# Which ligand-exchange reaction do these product pressures imply?

I expose solid AlF₃ to dimethylaluminium chloride, AlCl(CH₃)₂, in a closed cell of fixed volume and wait for equilibrium. The feed pressure $p_f$ is the precursor pressure before reaction, at the cell temperature. $P$ is the summed partial pressure of all aluminium products, without the leftover precursor. The readings are made for this exercise and rounded as data are:

| $p_f$ (Pa) | $P$ (Pa) at 550 K | $P$ (Pa) at 600 K |
|---|---|---|
| 100 | 3.76 | 7.49 |
| 200 | 5.86 | 12.3 |
| 400 | 9.50 | 19.2 |
| 800 | 14.9 | 31.1 |

Each $P$ has an independent relative standard error of 2 %, rounding included. On top of that, one calibration factor common to all $P$ may be off by 5 %. Feed pressures and temperatures can be taken as exact.

How many precursor molecules react per AlF₃? What are the equilibrium constant and the reaction enthalpy, and how far can I trust them?

---

**The slope of $\ln P$ against the logarithm of the precursor pressure gives the stoichiometry, the height of the line gives $K$, and the shift between temperatures gives the enthalpy.**

I assume ideal gases, monomeric precursor and products, pure AlF₃ left over at the end (activity 1), and a single net reaction that supplies all products in stoichiometric proportions.

## The pressure exponent

Let one AlF₃ and $a$ precursor molecules give $b$ product molecules, with $\nu_j$ of species $j$ and $\sum_j\nu_j=b$. Then $p_j=\nu_jP/b$. With $r$ the precursor pressure left at equilibrium and $p^\circ$ the standard pressure,

$$K=\frac{\prod_j(\nu_jP/b)^{\nu_j}}{r^a\,(p^\circ)^{b-a}}\quad\Rightarrow\quad P\propto r^{\,n},\qquad n=\frac ab$$

at fixed temperature. The amount consumed follows from stoichiometry: $r=p_f-nP$. When little is consumed, $r\approx p_f$ and $P\propto p_f^{a/b}$.

At finite consumption, let $\xi=nP/p_f$ be the consumed fraction. Differentiating $P\propto(p_f-nP)^n$ gives

$$\frac{d\ln P}{d\ln p_f}=\frac{a}{b-(b-a)\xi}.$$

For $b>a$ and $0<\xi<1$ this exceeds $a/b$, so a fit against the feed pressure is biased upwards. I therefore use $r$.

Each product molecule holds one Al atom, so aluminium balance requires $b=a+1$. Hence

$$n=\frac{a}{a+1},\qquad a=\frac{n}{1-n}.$$

## Extracting the exponent

The feeds are equally spaced in $\ln p_f$. A least-squares line then weights the four logarithms by $w=(-3,-1,1,3)$. Against the feed, the slopes are 0.666 at 550 K and 0.680 at 600 K.

To account for consumption, apply the same weights to both sides of $\ln P_i=\text{const}+n\ln r_i$. The constant drops out because $\sum_iw_i=0$:

$$\sum_iw_i\ln P_i=n\sum_iw_i\ln(p_{f,i}-nP_i).$$

Solving this for $n$ gives 0.662 at 550 K and 0.672 at 600 K.

For the errors, write $\delta_i=\delta P_i/P_i$ and $y_i=P_i/r_i$. Differentiating the last equation, including the $n$ and $P_i$ inside $r_i$, yields

$$\delta n=\frac{\sum_iw_i(1+n^2y_i)\,\delta_i}{D},\qquad D=\sum_iw_i\ln r_i-n\sum_iw_iy_i.$$

Independent errors of common size $\sigma$ add in quadrature:

$$\sigma_n=\frac{\sigma}{D}\sqrt{\sum_iw_i^2(1+n^2y_i)^2}.$$

This gives 0.013 and 0.013 for the two series. Their plain mean is $\bar n$ = 0.667 ± 0.0091.

The readings at both temperatures follow lines of slope 2/3, the value for $a=2$, when $\ln P$ is plotted against $\ln r$. At 550 K, the line for $a=1$ (slope 1/2) is too shallow and the one for $a=3$ (slope 3/4) too steep. Each line is drawn through the mean point of its series, so only the slopes are being compared with the readings.

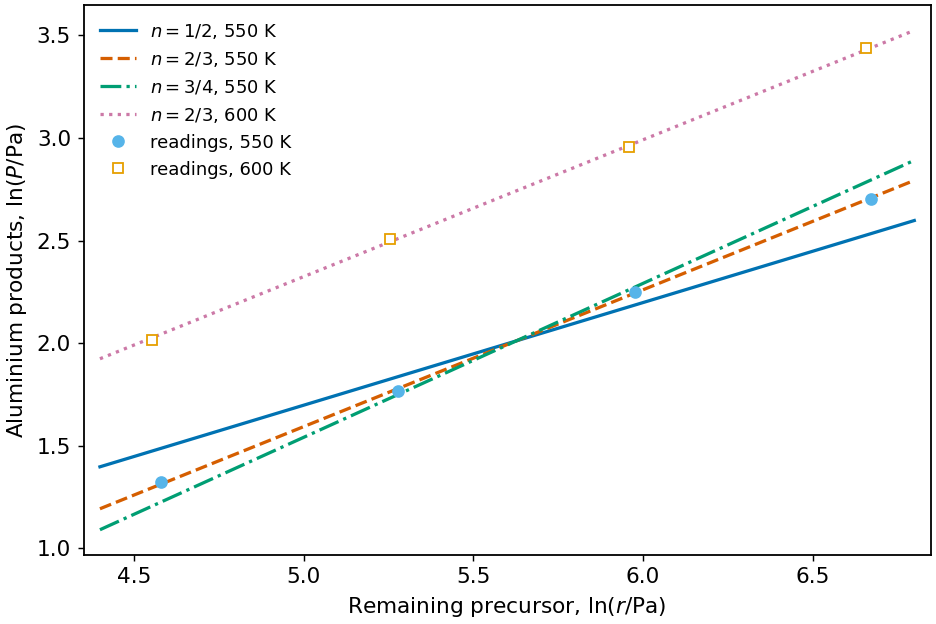

Since $da/dn=1/(1-n)^2$, the error grows on conversion to a molecule count: $a$ = 2.00 ± 0.082. For integer $a$, the neighbouring candidates are:

- $a=1$, $n=1/2$: 18 standard errors away.
- $a=2$, $n=2/3$: within one standard error.
- $a=3$, $n=3/4$: 9.1 standard errors away.

So the data select $a=2$, $b=3$. Three fluorine atoms are shared among three product molecules, which makes one F per molecule on average. A balanced reaction with mixed ligands is

$$\mathrm{AlF_3(s)+2\,AlCl(CH_3)_2(g)\rightleftharpoons2\,AlFCl(CH_3)(g)+AlF(CH_3)_2(g)}.$$

The total pressure does not identify the ligands uniquely. The products $\mathrm{AlFCl_2+2\,AlF(CH_3)_2}$ also balance, with the same $a$, $b$ and 2:1 proportions. Both assignments therefore give the same expression for $K$ in terms of $P$. Species-resolved pressures would separate them, since AlFCl(CH₃) occurs only in the first and AlFCl₂ only in the second.

## Equilibrium constant

Now fix $a=2$ and $b=3$. For either of the two assignments above, the product pressures are $2P/3$ and $P/3$, so

$$K=\frac{4(P/3)^3}{(p_f-2P/3)^2\,p^\circ},\qquad p^\circ=\text{1 bar}.$$

Averaging $\ln K$ over the four readings at each temperature gives:

| Temperature (K) | $K$ | Relative standard error (%) |
|---|---|---|
| 550 | 8.02 × 10⁻⁹ | 3.0 |
| 600 | 7.18 × 10⁻⁸ | 3.1 |

The errors follow from

$$\delta\ln K_i=g_i\,\delta_i,\qquad g_i=3+\frac{2\xi_i}{1-\xi_i},\qquad \xi_i=\frac{2P_i}{3p_{f,i}},$$

$$\sigma_{\ln K}=\frac{\sigma}{4}\sqrt{\sum_ig_i^2}.$$

The 3 comes from the cube of the product pressure. The second term arises because a larger $P$ also means less precursor left.

## Reaction enthalpy

Take $\Delta H^\circ$ as constant between the two temperatures. Integrating the van 't Hoff equation, $d\ln K/dT=\Delta H^\circ/(RT^2)$, gives

$$\Delta H^\circ=\frac{R\,\ln(K_2/K_1)}{1/T_1-1/T_2},\qquad
\sigma_{\Delta H}=\frac{R\sqrt{\sigma_{\ln K_1}^2+\sigma_{\ln K_2}^2}}{1/T_1-1/T_2}.$$

The result is $\Delta H^\circ$ = 120 ± 2.4 kJ per mole of AlF₃ consumed. It is positive, so the reaction is endothermic.

## The shared calibration error

A common factor cannot be averaged away, so treat it separately. Set every $\delta_i=\varepsilon$. To first order,

$$\delta n=\varepsilon\,\frac{n^2\sum_iw_iy_i}{D},\qquad \delta\ln K=\varepsilon\,\bar g,\qquad
\delta\Delta H^\circ=\varepsilon\,\frac{R(\bar g_2-\bar g_1)}{1/T_1-1/T_2},$$

where $\bar g$ is the mean of the four $g_i$ at one temperature. For $\varepsilon$ = +5 %:

- $\bar n$ shifts by −3.1 × 10⁻⁴, less than its random error. A common factor enters the exponent through the consumption correction alone.
- $\ln K$ shifts by 0.15 at 550 K and 0.15 at 600 K, more than the random error in each case.
- $\Delta H^\circ$ shifts by 0.11 kJ/mol, less than its random error, because the two shifts in $\ln K$ largely cancel.

Better calibration of the product signal therefore improves $K$ most, while more independent readings tighten the stoichiometry and the enthalpy.